Dear colleague,

Suppose you record the $^{75}$As relaxation rate in BaFe$_2$As$_2$ and then change one thing: the direction of the field, the temperature, the stiffness of one spin component, the wave vector of the fluctuations, the equivalence of the two in-plane axes, or the field strength. Which way does the rate move, and by how much?

I will answer for a model of such a site, a nucleus above the centre of a square of four magnetic ions. Its geometry, couplings and susceptibility are assumptions, so every number below belongs to the model. For each change I first argue from the peaks of the susceptibility and then evaluate the sum over the whole Brillouin zone.

## The rate in terms of the susceptibility

Take a nuclear spin $I$ with gyromagnetic ratio $\gamma_n>0$ and no quadrupole splitting, in a static field $B$ along $z$, so that $\omega_0=\gamma_nB$. Its Hamiltonian is

$$H=-\gamma_n\hbar\,\mathbf I\cdot(\mathbf B+\mathbf h),\qquad \mathbf h=\sum_j \mathsf A_j\,\mathbf S_j. \tag{1}$$

Here $\mathbf S_j$ is the fluctuating part of the dimensionless electron spin on site $j$, and the tensor $\mathsf A_j$ is the hyperfine field per unit spin, in tesla. I assume that the electrons are paramagnetic and in equilibrium at temperature $T$, that $\hbar\omega_0\ll k_BT$, and that the coupling is weak enough for the golden rule, with $T_1$ long compared with the electronic correlation times.

The transverse part of the coupling is $-\tfrac12\gamma_n\hbar(I_+h_-+I_-h_+)$. It drives the transitions $m\to m\pm1$ at the rates $W_\pm(I\mp m)(I\pm m+1)$, where

$$W_\pm=\frac{\gamma_n^2}{4}\int_{-\infty}^{\infty}dt\,e^{\pm i\omega_0t}\langle h_\pm(t)h_\mp(0)\rangle .$$

The ratio $W_+/W_-=e^{\hbar\omega_0/k_BT}$ fixes the equilibrium polarization. To leading order in $\hbar\omega_0/k_BT$, a departure from equilibrium evolves with both coefficients replaced by their mean $W$. The upward and downward factors differ by $-2m$, so the departure of $\langle I_z\rangle$ decays at the rate $2W$. If the correlation tensor of $\mathbf h$ is symmetric, as I verify below for the model, the $xy$ cross terms cancel and

$$\frac1{T_1}=\frac{\gamma_n^2}{2}\left[G_{xx}(\omega_0)+G_{yy}(\omega_0)\right], \tag{2}$$

where $G_{\alpha\alpha}(\omega)=\int dt\,e^{i\omega t}\,\tfrac12\langle h_\alpha(t)h_\alpha(0)+h_\alpha(0)h_\alpha(t)\rangle$.

For $N$ sites at positions $\mathbf d_j$ from the nucleus, define $\mathsf A(\mathbf q)=\sum_j\mathsf A_je^{i\mathbf q\cdot\mathbf d_j}$. Let $\chi_\beta(\mathbf q,\omega)$ be the magnetic moment per site induced by a unit field varying as $e^{-i\omega t}$. I take it to be diagonal in the crystal axes $\beta=a,b,c$ and independent of $B$. The electron moment is $-g\mu_B\mathbf S$, so the fluctuation-dissipation theorem reads

$$G_{\alpha\alpha}(\omega)=\frac{\hbar\coth(\hbar\omega/2k_BT)}{(g\mu_B)^2}\,\frac1N\sum_{\mathbf q,\beta}|A_{\alpha\beta}(\mathbf q)|^2\chi''_\beta(\mathbf q,\omega).$$

For $\hbar\omega_0\ll k_BT$ the numerator in front becomes $2k_BT/\omega_0$, and Eq. (2) turns into Moriya's formula,

$$w\equiv\frac1{T_1T}=\frac{\gamma_n^2k_B}{(g\mu_B)^2}\,\frac1N\sum_{\mathbf q}\sum_{\alpha=x,y}\sum_{\beta}|A_{\alpha\beta}(\mathbf q)|^2\,\frac{\chi''_\beta(\mathbf q,\omega_0)}{\omega_0}. \tag{3}$$

The index $\alpha$ labels the hyperfine field and is transverse to $\mathbf B$. The index $\beta$ labels the electron spin and runs over all three directions. When $\mathsf A$ and $\chi$ are both diagonal in $x,y,z$, the sums over $\alpha$ and $\beta$ reduce to $(|A_{xx}|^2\chi''_{xx}+|A_{yy}|^2\chi''_{yy})/\omega_0$. With off-diagonal couplings, spin fluctuations along $\mathbf B$ relax the nucleus too.

## A metal to compare with

Give Eq. (3) an isotropic on-site coupling $A_0$ and the Lindhard function of independent electrons with band energies $\varepsilon_{\mathbf k}$ and Fermi function $f$:

$$\chi(\mathbf q,\omega)=\frac{(g\mu_B)^2}{2N}\sum_{\mathbf k}\frac{f(\varepsilon_{\mathbf k})-f(\varepsilon_{\mathbf k+\mathbf q})}{\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}-\hbar\omega-i0}.$$

Let the density of states $\rho$ per site and spin be constant over the thermal window. The sum over $\mathbf q$ makes the two energies independent, and $\int[f(\varepsilon)-f(\varepsilon+\hbar\omega)]\,d\varepsilon=\hbar\omega$. The zone average of $\chi''/\omega$ is therefore $\tfrac\pi2\hbar(g\mu_B\rho)^2$. The static uniform susceptibility $(g\mu_B)^2\rho/2$ gives a Knight shift of magnitude $|K_s|=|A_0|g\mu_B\rho/2$. Hence

$$w=\pi\hbar\gamma_n^2k_BA_0^2\rho^2,\qquad T_1TK_s^2=\frac{(g\mu_B)^2}{4\pi\hbar\gamma_n^2k_B}. \tag{4}$$

This is Korringa's relation. In this metal $w$ responds neither to the temperature nor to the direction of the field.

## The model site

The magnetic ions form a square lattice of unit spacing, with $a$ and $b$ along the bonds and $c$ normal to the layer. The four neighbours of the nucleus have in-plane positions $(\sigma_a,\sigma_b)/2$, with $\sigma_a,\sigma_b=\pm1$. I assume the couplings

$$\mathsf A_j=\begin{pmatrix}A&\sigma_a\sigma_bD&\sigma_aC\\ \sigma_a\sigma_bD&A&\sigma_bC\\ \sigma_aC&\sigma_bC&A\end{pmatrix},$$

whose signs respect the fourfold axis and the mirror planes through the nucleus. With $c_a=\cos(q_a/2)$, $s_a=\sin(q_a/2)$ and likewise for $b$, the sum over the four neighbours gives

$$\mathsf A(\mathbf q)=4\begin{pmatrix}Ac_ac_b&-Ds_as_b&iCs_ac_b\\ -Ds_as_b&Ac_ac_b&iCc_as_b\\ iCs_ac_b&iCc_as_b&Ac_ac_b\end{pmatrix}. \tag{5}$$

For the electrons I assume overdamped fluctuations peaked at the two stripe wave vectors $\mathbf Q_1=(\pi,0)$ and $\mathbf Q_2=(0,\pi)$:

$$\chi_\beta(\mathbf q,\omega)=\frac{(g\mu_B)^2}{E_0}\sum_{n=1,2}\frac{1}{r_{\beta n}+u(\mathbf q-\mathbf Q_n)-i\omega/\Gamma}, \tag{6}$$

with $u(\mathbf k)=4\sin^2(k_a/2)+4\sin^2(k_b/2)$. The positive number $r_{\beta n}$ is the stiffness of spin component $\beta$ at peak $n$. Near a peak $u\approx k^2$, so the correlation length is $r^{-1/2}$ and the mode at the peak relaxes at the rate $\Gamma r$. Each peak contributes to $\chi''/\omega_0$ in proportion to $1/[(r+u)^2+\nu^2]$, where $\nu=\omega_0/\Gamma$. I set $\nu=0$ until the last change, where I compute its effect.

Every product $A_{\alpha\beta}A^*_{\alpha'\beta}$ with $\alpha\ne\alpha'$ formed from Eq. (5) is odd in $q_a$ or $q_b$, while $\chi_\beta$ is even in both. The correlation tensor of $\mathbf h$ is thus diagonal in the crystal axes, and symmetric in any frame. Let $R_\alpha$ be the contribution to Eq. (3) of the hyperfine field along crystal axis $\alpha$. For a field along the unit vector $\mathbf e$,

$$w=\sum_\alpha(1-e_\alpha^2)R_\alpha . \tag{7}$$

Labelling the rates by the field direction, we have $w_a=R_b+R_c$, $w_b=R_a+R_c$ and $w_c=R_a+R_b$.

After the shift $\mathbf k=\mathbf q-\mathbf Q_n$, each squared element of Eq. (5) calls for one of three zone averages of $(r+u)^{-2}$. I call the average $P$ when the weight is $\cos^2(k_a/2)\cos^2(k_b/2)$, $M$ when it has one cosine and one sine, and $L$ when it has two sines. The integration over $k_b$ is elementary, and that over $k_a$ gives the complete elliptic integrals $\mathrm K$ and $\mathrm E$ of modulus $\kappa=4/(4+r)$:

$$P=\frac{1}{16\pi}\left[\frac{\mathrm E}{1-\kappa}-(1+\kappa)\mathrm K\right],\qquad M=\frac{\mathrm K-\mathrm E}{16\pi},$$

$$L=\frac{1}{16\pi}\left[\frac{\mathrm E}{1+\kappa}-(1-\kappa)\mathrm K\right].$$

Write $P_{\beta n}=P(r_{\beta n})$, and likewise for $M$ and $L$. With $\Lambda=16\gamma_n^2k_B/(E_0\Gamma)$,

$$\begin{aligned}R_a/\Lambda&=C^2(P_{c1}+L_{c2})+A^2(M_{a1}+M_{a2})+D^2(M_{b1}+M_{b2}),\\ R_b/\Lambda&=C^2(L_{c1}+P_{c2})+A^2(M_{b1}+M_{b2})+D^2(M_{a1}+M_{a2}),\\ R_c/\Lambda&=C^2(P_{a1}+L_{a2}+L_{b1}+P_{b2})+A^2(M_{c1}+M_{c2}).\end{aligned} \tag{8}$$

## The peak rule and the reference state

As $r\to0$, $\mathrm E\to1$ and $\mathrm K\approx\tfrac12\ln(32/r)$. Then $P\approx1/(4\pi r)$, whereas $M$ grows logarithmically and $L$ stays finite. Keeping the leading term gives what I will call the peak rule:

$$R_a\approx\frac{R_0}{r_{c1}},\qquad R_b\approx\frac{R_0}{r_{c2}},\qquad R_c\approx\frac{R_0}{r_{a1}}+\frac{R_0}{r_{b2}},\qquad R_0=\frac{\Lambda C^2}{4\pi}. \tag{9}$$

You can read this off the four neighbours. At $\mathbf Q_1$ the spins alternate along $a$, so their fields cancel in every coupling except the one with the sign $\sigma_a$. That coupling turns spins along $c$ into a field along $a$, and spins along $a$ into a field along $c$. At $\mathbf Q_2$ the same holds with $b$ in place of $a$.

In the reference state all six stiffnesses equal $r=(T-\Theta)/T_0$. The assumed parameters are:

- $\gamma_n/2\pi$ = 7 MHz/T;
- $A$ = 0.5 T, $C$ = 0.4 T and $D$ = 0.2 T;
- $E_0$ = 100 meV and $\hbar\Gamma$ = 100 meV;
- $\Theta$ = 100 K and $T_0$ = 2000 K.

At $T$ = 200 K and $B$ = 10 T we have $r$ = 0.050, $P$ = 1.54, $M$ = 0.0442 and $L$ = 0.00955. With the field along $c$, Eq. (8) gives $w_c$ = 0.0959 s⁻¹ K⁻¹, or $T_1$ = 52.1 ms. Each change below starts from this state.

## 1. Turn the field into the plane

**Reasoning.** With equal stiffnesses the peak rule gives $R_a:R_b:R_c=1:1:2$, because both peaks feed the field along $c$. Turning $\mathbf B$ from $c$ to $a$ removes $R_a$ from the rate and brings in $R_c$. The rate should rise by one half, although the spin fluctuations are isotropic.

**Calculation.** Since $R_a=R_b$, Eq. (7) gives $w=w_c+(w_a-w_c)\sin^2\theta$ at an angle $\theta$ from $c$, for any azimuth. From Eq. (8), the anisotropy is

$$\eta\equiv\frac{w_a}{w_c}=\frac12+\frac{C^2(P+L)+A^2M}{C^2(P+L)+2(A^2+D^2)M}.$$

The last fraction is less than one because $M>0$, so $\eta$ lies below $3/2$. We find $\eta$ = 1.45 and $w_a$ = 0.139 s⁻¹ K⁻¹. The shortfall comes from the flanks of the peaks, where the couplings $A$ and $D$ no longer cancel.

## 2. Cool the sample

**Reasoning.** Cooling to 150 K halves $r$. The peak value of $\chi''/\omega$ grows as $r^{-2}$ while the area of the peak in the zone shrinks as $r$, so $w$ should double in every direction. The rate $1/T_1=Tw$ follows $T/(T-\Theta)$ and should rise by a factor of 1.50. In the Korringa metal of Eq. (4), the same cooling multiplies $1/T_1$ by 0.75, so the two responses have opposite signs.

**Calculation.** The integrands of $P$, $M$ and $L$ all grow when $r$ falls, which fixes the sign of the change in $w$ on the full lattice. The factors are 1.94 for $w_c$ and 1.97 for $w_a$. Both are below 2 because $M$ grows by the smaller factor 1.16. The anisotropy moves up towards $3/2$, to 1.47, and $1/T_1$ for the field along $c$ rises by a factor of 1.46.

## 3. Stiffen one spin component

**Reasoning.** Double $r_{c1}$ and $r_{c2}$, which suppresses the spin fluctuations along $c$. With a diagonal hyperfine tensor, $w_c$ would not respond. Here the spins along $c$ are the source of the in-plane fields, so the proportions $1:1:2$ become $\tfrac12:\tfrac12:2$. The rate $w_c$ should halve, $w_a$ should fall to $5/6$ of its value, and $\eta$ should rise to $5/2$.

Now double the four in-plane stiffnesses instead. The proportions become $1:1:1$. This time $w_c$ should stay put, $w_a$ should fall to $2/3$ of its value, and the anisotropy should disappear.

**Calculation.** Stiffening the $c$ component multiplies $w_c$ by 0.538 and $w_a$ by 0.836, giving $\eta$ = 2.25. The rate that falls most is the one measured with the field along the suppressed spin component. It falls by less than half because the $M$ terms of $R_a$ and $R_b$ belong to the in-plane spins and are untouched.

Stiffening the in-plane components multiplies $w_a$ by 0.675 and $w_c$ by 0.985, giving $\eta$ = 0.992. The small drop in $w_c$ comes from those same $M$ terms. A nearly isotropic rate can therefore arise from anisotropic spin fluctuations.

## 4. Move the peaks to the zone corner

**Reasoning.** Put both peaks of Eq. (6) at $(\pi,\pi)$, the wave vector of a checkerboard pattern. A shift leaves the zone average of $\chi''/\omega$ unchanged, so any response is due to the form factor. At the corner, Eq. (5) retains the element $D$ alone, which turns in-plane spins into in-plane fields. In units of the old $R_a$, the proportions become $2D^2/C^2:2D^2/C^2:0$.

The rate $w_c$ should be multiplied by $2D^2/C^2$ and $w_a$ by $2D^2/(3C^2)$. Both fall when $2D^2<C^2$, as is the case for our parameters. The anisotropy should reverse, with $\eta=1/2$.

**Calculation.** The new shift reassigns the three averages:

$$R_a=R_b=2\Lambda(D^2P+C^2M+A^2L),\qquad R_c=2\Lambda(2C^2M+A^2L).$$

The factors are 0.520 for $w_c$ and 0.221 for $w_a$, and $\eta$ = 0.616. The reversal survives. The anisotropy stays above $1/2$ because the flanks of the peak supply a field along $c$, with $R_c/R_a$ = 0.233.

## 5. Make the two in-plane axes inequivalent

**Reasoning.** I represent a uniaxial strain by the stiffnesses $r(1-\epsilon)$ at $\mathbf Q_1$ and $r(1+\epsilon)$ at $\mathbf Q_2$, for all spin components, with the hyperfine tensors held fixed. For $\epsilon>0$ the softer peak $\mathbf Q_1$ strengthens the hyperfine field along $a$. That field relaxes the nucleus when $\mathbf B$ is along $b$ and drops out when $\mathbf B$ is along $a$. We therefore expect $w_b>w_a$. Relative to their reference values, the peak rule multiplies $w_a$, $w_b$ and $w_c$ by

$$\frac{1-\epsilon/3}{1-\epsilon^2},\qquad \frac{1+\epsilon/3}{1-\epsilon^2},\qquad \frac{1}{1-\epsilon^2},$$

respectively. The in-plane rates split at first order in $\epsilon$, while $w_c$ rises at second order.

**Calculation.** Reversing $\epsilon$ exchanges $R_a$ and $R_b$ in Eq. (8), so $w_c$ is even in $\epsilon$ on the full lattice as well. For an assumed $\epsilon$ = 0.2, $w_b$ rises by 10.7%, $w_a$ falls by 2.6% and $w_c$ rises by 3.9%. The ratio $w_b/w_a$ is 1.14, against 1.14 from the peak rule. The sign of the splitting tells you which stripe has softened: the faster relaxation occurs with the field perpendicular to its wave vector.

## 6. Double the field

**Reasoning.** Since $\chi$ is taken to be independent of $B$, the field strength enters Eq. (3) through $\omega_0$. The nucleus samples a sum of Lorentzians centred at zero frequency, so raising $\omega_0$ lowers the rate. The narrowest Lorentzian has width $\Gamma r$, and the relative effect should be of order $(\nu/r)^2$.

**Calculation.** Expand each Lorentzian to order $\nu^2$ and use $\partial_r^2(r+u)^{-2}=6(r+u)^{-4}$. This gives $w(\nu)\approx w(0)-\tfrac16\nu^2\,\partial_r^2w$. Doubling the field quadruples $\nu^2$, so

$$\frac{\Delta w}{w}\approx-\frac{\nu^2}{2w}\frac{\partial^2w}{\partial r^2},$$

with $\nu$ taken at the original field. For $w\propto1/r$ this is $-(\nu/r)^2$, a relative decrease of 3.35 × 10⁻⁹. With Eq. (8), the relative decrease of $w_c$ is 3.15 × 10⁻⁹. The thermal factor $x\coth x\approx1+x^2/3$, with $x=\hbar\omega_0/2k_BT$, was set to one in Eq. (3). It would add a smaller relative increase, $x^2$ = 7.1 × 10⁻¹¹. Both are negligible beside the other five responses, which justifies setting $\nu=0$ for them.

## Reading the responses backwards

The table gives each rate divided by its reference value, and the resulting anisotropy. The estimates from the peaks are in parentheses.

| Change | $w_a$ factor | $w_c$ factor | $\eta$ |
|---|---|---|---|
| None | 1 | 1 | 1.45 (3/2) |
| Cooling that halves $r$ | 1.97 (2) | 1.94 (2) | 1.47 (3/2) |
| Spins along $c$ stiffened | 0.836 (5/6) | 0.538 (1/2) | 2.25 (5/2) |
| In-plane spins stiffened | 0.675 (2/3) | 0.985 (1) | 0.992 (1) |
| Peaks at $(\pi,\pi)$ | 0.221 (0.167) | 0.520 (0.500) | 0.616 (1/2) |
| Stripe $\mathbf Q_1$ favoured | 0.974 (0.972) | 1.04 (1.04) | 1.36 (1.40) |

The prefactor $\Lambda$ cancels from every entry, so the table depends on the stiffnesses and on $A/C$ and $D/C$, and is independent of $\gamma_n$, $E_0$ and $\Gamma$.

From rates for three field directions you can recover the three hyperfine contributions by inverting Eq. (7): $R_a=\tfrac12(w_b+w_c-w_a)$, and cyclically. Going on from these to the spins requires the form factor. For equivalent stripes, $r_{c1}=r_{c2}$ and $r_{a1}=r_{b2}$, and the peak rule gives $\eta-\tfrac12=r_{c1}/r_{a1}$, the ratio of the $c$ stiffness to that of the in-plane component along the stripe wave vector. Applied to the calculated rates, it returns 1.75 where the true ratio is 2, and 0.947 in the reference state, where the true ratio is 1. Equation (9) would thus lead you to assign a spin anisotropy of 5.3% to a state that has none, so a spin anisotropy of that size has to be extracted with the full zone sums of Eq. (8).

Reading the stiffness ratio off $\eta-\tfrac12$ becomes less reliable as the $c$ component stiffens. The figure shows $\eta$ against $r_{c1}/r_{a1}$ for equivalent stripes, from the peak rule and from Eq. (8), with the four in-plane stiffnesses held at 0.050 (the reference value, at 200 K) or at 0.025 (after cooling to 150 K). The full sums fall increasingly below the straight line of the peak rule, mainly because the $M$ terms of the in-plane spins keep contributing to $w_c$, and cooling narrows the gap.

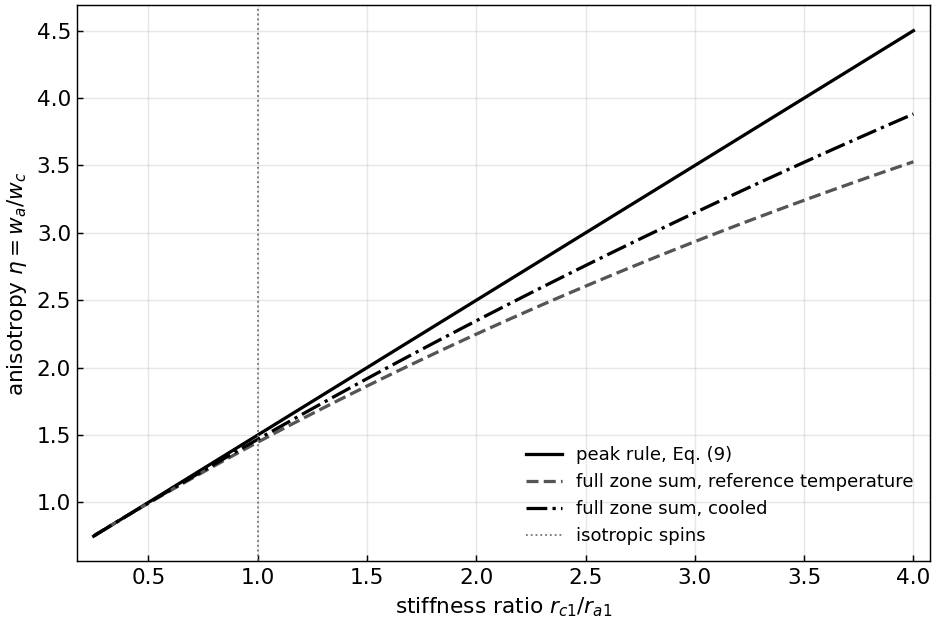

